\subsection*{What the base sees}

\textbf{Student:} The oxide interface recombines electrons with velocity $S$. If I put a boron-diffused layer in front of it, the interface is still there. Why should the base see anything but $S$?

\textbf{Lecturer:} Because fewer electrons reach the interface. Take a model p-type base with acceptor concentration $N$, followed by a p$^+$ layer of uniform concentration $N_+$ and thickness $W_+$, with $N_+>N$. Let $n_{\rm ie}$ and $n_{\rm ie+}$ be the effective intrinsic concentrations, which include band-gap narrowing. The premises are steady state in one dimension, full ionisation, low injection, quasi-neutral regions, no generation in the p$^+$ layer, and a thin junction without recombination, across which both quasi-Fermi levels are flat. Then $pn/n_{\rm ie}^2$ has the same value on both sides. In low injection the excess electron concentrations obey
\begin{equation}
\frac{N\,\Delta n}{n_{\rm ie}^2}=\frac{N_+\,\Delta n_+(0)}{n_{\rm ie+}^2},
\qquad
\Delta n_+(0)=r\,\Delta n,\qquad
r=\frac{N\,n_{\rm ie+}^2}{N_+\,n_{\rm ie}^2}.
\label{eq:r}
\end{equation}

\textbf{Student:} That gives me a concentration. I asked for a velocity.

\textbf{Lecturer:} Define $S_{\rm eff}$ as the electron flux into the junction divided by $\Delta n$ at the base edge. Let $x$ run from the junction to the oxide at $x=W_+$. With diffusion coefficient $D_+$, lifetime $\tau_+$ and $L_+=\sqrt{D_+\tau_+}$,
\begin{equation}
D_+\Delta n_+''=\frac{\Delta n_+}{\tau_+},\qquad
-D_+\Delta n_+'(W_+)=S\,\Delta n_+(W_+).
\end{equation}
Set $v=D_+/L_+$, $s=S/v$ and $w=W_+/L_+$. The solution is proportional to $\cosh[(W_+-x)/L_+]+s\sinh[(W_+-x)/L_+]$. Its flux at $x=0$, divided by its value there, is $vf$, so
\begin{equation}
S_{\rm eff}=r\,v\,f(s,w),\qquad
f=\frac{s\cosh w+\sinh w}{s\sinh w+\cosh w}=\frac{s+t}{1+st},\qquad t=\tanh w .
\label{eq:f}
\end{equation}

\textbf{Student:} Could dimensional analysis have told me that?

\textbf{Lecturer:} It gives the form. The layer problem is linear, so $\Phi=S_{\rm eff}/r$ depends on $S$, $D_+$, $L_+$ and $W_+$. These five quantities contain two dimensions, length and time, which leaves three groups: $\Phi/v$, $s$ and $w$. The differential equation supplies $f$.

\subsection*{Base doping and injection}

\textbf{Student:} With $n_{\rm ie}$ held fixed, doubling $N$ doubles $S_{\rm eff}$. So heavier base doping ruins the contact side?

\textbf{Lecturer:} It doubles the recombination at fixed $\Delta n$. At fixed $pn$ and $n_{\rm ie}$ the recombination does not change. Write the recombination current density as $J=J_{0,\rm BSF}(pn/n_{\rm ie}^2-1)$, with $pn$ taken at the base edge. In low injection the bracket is $N\Delta n/n_{\rm ie}^2$, and $J=qS_{\rm eff}\Delta n$. Hence
\begin{equation}
J_{0,\rm BSF}=\frac{q\,n_{\rm ie}^2S_{\rm eff}}{N}=\frac{q\,n_{\rm ie+}^2}{N_+}\,v f ,
\label{eq:J0}
\end{equation}
and $N$ has dropped out.

\textbf{Student:} And if the base leaves low injection?

\textbf{Lecturer:} Keep the p$^+$ layer in low injection and let the equilibrium electron concentration of the base be far below $N$. Then $pn-n_{\rm ie}^2=\Delta n(N+\Delta n)$, and the same $J_{0,\rm BSF}$ gives
\begin{equation}
S_{\rm eff}(\Delta n)=\frac{J_{0,\rm BSF}\,(N+\Delta n)}{q\,n_{\rm ie}^2}.
\end{equation}
The low-injection value has the relative correction $\Delta n/N$. For $\Delta n\gg N$ the velocity grows in proportion to $\Delta n$. The crossover is $\Delta n=N$.

\subsection*{The oxide: small and large $S$}

\textbf{Student:} A perfect oxide has $S=0$. Then $S_{\rm eff}=0$ and we are done.

\textbf{Lecturer:} Put $s=0$ in \eqref{eq:f}: $f=t$, not zero. Electrons still recombine inside the layer. Expanding in $s$, and then in $1/s$, gives
\begin{align}
\Phi&=v\tanh w+\frac{S}{\cosh^2 w}+O(S^2), & S&\to0,\\
\Phi&=v\coth w-\frac{v^2}{S\,\sinh^2 w}+O(S^{-2}), & S&\to\infty .
\end{align}
For a thin layer, $t\ll1$, there is a third regime. When $t\ll s\ll1/t$, \eqref{eq:f} reduces to $f\approx s$, so $\Phi\approx S$. This line meets the two plateaus at
\begin{equation}
S_1=v\tanh w,\qquad S_2=v\coth w .
\end{equation}
At $S_1$, $f=2t/(1+t^2)$, the harmonic mean of the plateaus $t$ and $1/t$. At $S_2$ it is their arithmetic mean, and at $S=v$ their geometric mean, $f=1$.

\subsection*{Thickness}

\textbf{Student:} A thicker layer keeps electrons further from the interface. Surely thicker is better.

\textbf{Lecturer:} Differentiate \eqref{eq:f}:
\begin{equation}
\frac{\partial f}{\partial w}=1-f^2,\qquad f(s,0)=s .
\end{equation}
If $s>1$, $f$ falls towards 1. If $s<1$, it rises towards 1. With a good oxide, $S<v$, extra thickness adds recombination. The limits are
\begin{align}
\Phi&=S+\frac{W_+}{\tau_+}-\frac{S^2W_+}{D_+}+O(W_+^2), & W_+&\to0,\label{eq:thin}\\
\Phi&=v\left[1+2\,\frac{s-1}{s+1}\,e^{-2w}+O(e^{-4w})\right], & W_+&\to\infty .\label{eq:thick}
\end{align}
For $s\ll1$ and $w\ll1$, $f\approx s+w$, and the bulk term overtakes the surface term at $W_+=S\tau_+$. For $s\gg1$ and $w\ll1$, $f\approx1/(1/s+w)$, and diffusion takes over at $W_+=D_+/S$. In both cases saturation sets in around $W_+=L_+$.

\textbf{Student:} If thickness hurts when $S<v$, why have the layer at all?

\textbf{Lecturer:} For the factor $r$. As $W_+\to0$ within these premises, $S_{\rm eff}\to rS$. The doping step does the shielding.

\subsection*{Lifetime and diffusion coefficient}

\textbf{Student:} You keep hiding $\tau_+$ and $D_+$ inside $L_+$. What happens if I vary one alone?

\textbf{Lecturer:} Define $\eta=SW_+/D_+=sw$. Insert $\tanh w=w-w^3/3+\dots$ into \eqref{eq:f} and collect powers of $w^2=W_+^2/(D_+\tau_+)$. For long lifetime,
\begin{equation}
\Phi=\frac{S}{1+\eta}+\frac{W_+}{\tau_+}\,\frac{1+\eta+\eta^2/3}{(1+\eta)^2}+O(\tau_+^{-2}).
\label{eq:tau}
\end{equation}
The first term is surface recombination in series with diffusion. The two terms are equal at
\begin{equation}
\tau_1=\frac{W_+}{S}\,\frac{1+\eta+\eta^2/3}{1+\eta}.
\end{equation}
For short lifetime $s\to0$ and $w\to\infty$, and \eqref{eq:thick} gives $\Phi\approx\sqrt{D_+/\tau_+}\,(1-2e^{-2w})$. The layer becomes thick, $w=1$, at $\tau_+=W_+^2/D_+$.

\textbf{Student:} And $D_+$?

\textbf{Lecturer:} Fast diffusion flattens the profile, so surface and bulk rates add:
\begin{equation}
\Phi=S+\frac{W_+}{\tau_+}-\frac{W_+}{D_+}\left(S^2+\frac{SW_+}{\tau_+}+\frac{W_+^2}{3\tau_+^2}\right)+O(D_+^{-2}).
\end{equation}
Slow diffusion sends both $s$ and $w$ to infinity, so $\Phi\approx\sqrt{D_+/\tau_+}\,(1+2e^{-2w})$. The crossover scales are $D_+=SW_+$, where $\eta=1$, and $D_+=W_+^2/\tau_+$, where $w=1$.

\subsection*{Doping of the boron layer}

\textbf{Student:} Then I raise $N_+$ without limit, since $r$ contains $1/N_+$.

\textbf{Lecturer:} Two things resist. First, write $n_{\rm ie+}^2/n_{\rm ie}^2=e^{\Delta E/k_{\rm B}T}$, where $\Delta E$ is the extra apparent narrowing of the layer. For $\Delta E\ll k_{\rm B}T$, $r\approx(N/N_+)(1+\Delta E/k_{\rm B}T)$. For larger $\Delta E$ the exponential takes over, and the shield is lost, $r=1$, at $\Delta E=k_{\rm B}T\ln(N_+/N)$.

Second, let the lifetime follow the Auger model $\tau_+=1/(CN_+^2)$. Then $v=N_+\sqrt{CD_+}$ and \eqref{eq:J0} becomes
\begin{equation}
J_{0,\rm BSF}=q\,n_{\rm ie+}^2\sqrt{CD_+}\;f,\qquad
w=N_+W_+\sqrt{C/D_+},\quad s=\eta/w .
\end{equation}
Hold $n_{\rm ie+}$, $S$, $C$ and $D_+$ fixed. At high doping $f\to1$, and $J_{0,\rm BSF}$ no longer depends on $N_+$. At low doping \eqref{eq:tau} applies. For $\eta\ll1$ it gives
\begin{equation}
J_{0,\rm BSF}\approx q\,n_{\rm ie+}^2\left(\frac{S}{N_+}+CW_+N_+\right),\qquad
N_+^*=\sqrt{\frac{S}{CW_+}} .
\end{equation}
At the minimum $N_+^*$ the two terms are equal and $w=\sqrt\eta$, so the thin-layer premise is consistent.

\textbf{Student:} You froze $n_{\rm ie+}$ there, right after telling me it grows.

\textbf{Lecturer:} Then let $n_{\rm ie+}^2\propto N_+^{\beta}$ with $0<\beta<1$. Setting the derivative of $SN_+^{\beta-1}+CW_+N_+^{\beta+1}$ to zero moves the minimum down to $N_+^*\sqrt{(1-\beta)/(1+\beta)}$.

\subsection*{Numbers for an oxide-passivated boron layer}

\textbf{Student:} Now commit yourself to numbers.

\textbf{Lecturer:} The conditions are $T=$ 300 K, $N=$ 10¹⁶ cm$^{-3}$, $N_+=$ 10¹⁹ cm$^{-3}$ and $W_+=$ 800 nm. The following are assumed model parameters: $S=$ 2000 cm/s at the oxide, $D_+=$ 6 cm$^2$/s, $C=$ 10⁻³¹ cm$^6$/s, $\Delta E=$ 50 meV, $n_{\rm ie}=$ 10¹⁰ cm$^{-3}$ and, for the doping exponent, $\beta=$ 0.5.

They give $\tau_+=$ 100 ns, $L_+=$ 7750 nm and $v=$ 7750 cm/s. The groups are $s=$ 0.258, $w=$ 0.103, $\eta=$ 0.0267 and $r=$ 0.00692. From \eqref{eq:f} and \eqref{eq:J0},
\begin{center}
$S_{\rm eff}=$ 18.8 cm/s,\qquad $J_{0,\rm BSF}=$ 3.02 × 10⁻¹⁴ A/cm$^2$.
\end{center}

\textbf{Student:} Does the thin-layer expansion survive contact with those values?

\textbf{Lecturer:} The three terms written in \eqref{eq:thin} give $\Phi=$ 2750 cm/s, and the full expression gives 2720 cm/s. They agree within one per cent. The crossovers are:
\begin{center}
\begin{tabular}{lll}
Parameter & Crossover & Model value\\ \hline
$S$ & $v\tanh w$ & 797 cm/s\\
$S$ & $v\coth w$ & 7.53 × 10⁴ cm/s\\
$W_+$ & $S\tau_+$ & 2000 nm\\
$W_+$ & $L_+$ & 7750 nm\\
$\tau_+$ & $\tau_1$ & 40.0 ns\\
$\tau_+$ & $W_+^2/D_+$ & 1.07 ns\\
$D_+$ & $SW_+$ & 0.160 cm$^2$/s\\
$D_+$ & $W_+^2/\tau_+$ & 0.0640 cm$^2$/s\\
$\Delta E$ & $k_{\rm B}T\ln(N_+/N)$ & 179 meV\\
$N_+$ & $N_+^*$, fixed $n_{\rm ie+}$ & 1.58 × 10¹⁹ cm$^{-3}$
\end{tabular}
\end{center}

\textbf{Student:} So should I improve the oxide or the layer?

\textbf{Lecturer:} The assumed $S$ lies between $S_1$ and $S_2$, so a better oxide still pays. Taking $S$ to zero lowers $S_{\rm eff}$ to 5.51 cm/s. That remainder belongs to the layer. Losing the passivation completely, $S\to\infty$, raises it to 521 cm/s.

The plot below shows $S_{\rm eff}$ against $S$ for the chosen thickness of 800 nm and for layers of 200 nm and 8000 nm, with $N$, $N_+$, $D_+$, $\tau_+$ and $\Delta E$ held at the values above. Each curve runs from a plateau set by the layer's own recombination to one set by diffusion through the layer, and the thicker the layer, the closer the two plateaus lie. All three cross at $S=v=$ 7750 cm/s: to the left of it a thicker layer raises $S_{\rm eff}$, to the right it lowers it.

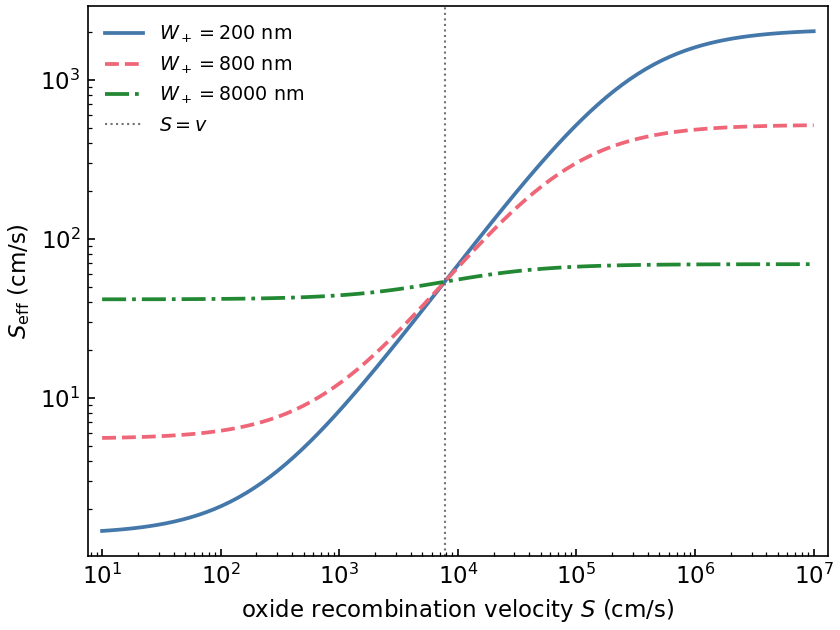

\textbf{Student:} And the doping?

\textbf{Lecturer:} With $n_{\rm ie+}$ fixed, minimising the full expression numerically puts the optimum at 1.60 × 10¹⁹ cm$^{-3}$, within three per cent of $N_+^*$. With the assumed $\beta$, the thin-layer estimate drops to 9.13 × 10¹⁸ cm$^{-3}$. The chosen $N_+$ lies between these two optima, so whether more boron helps depends on how fast $n_{\rm ie+}$ grows with doping.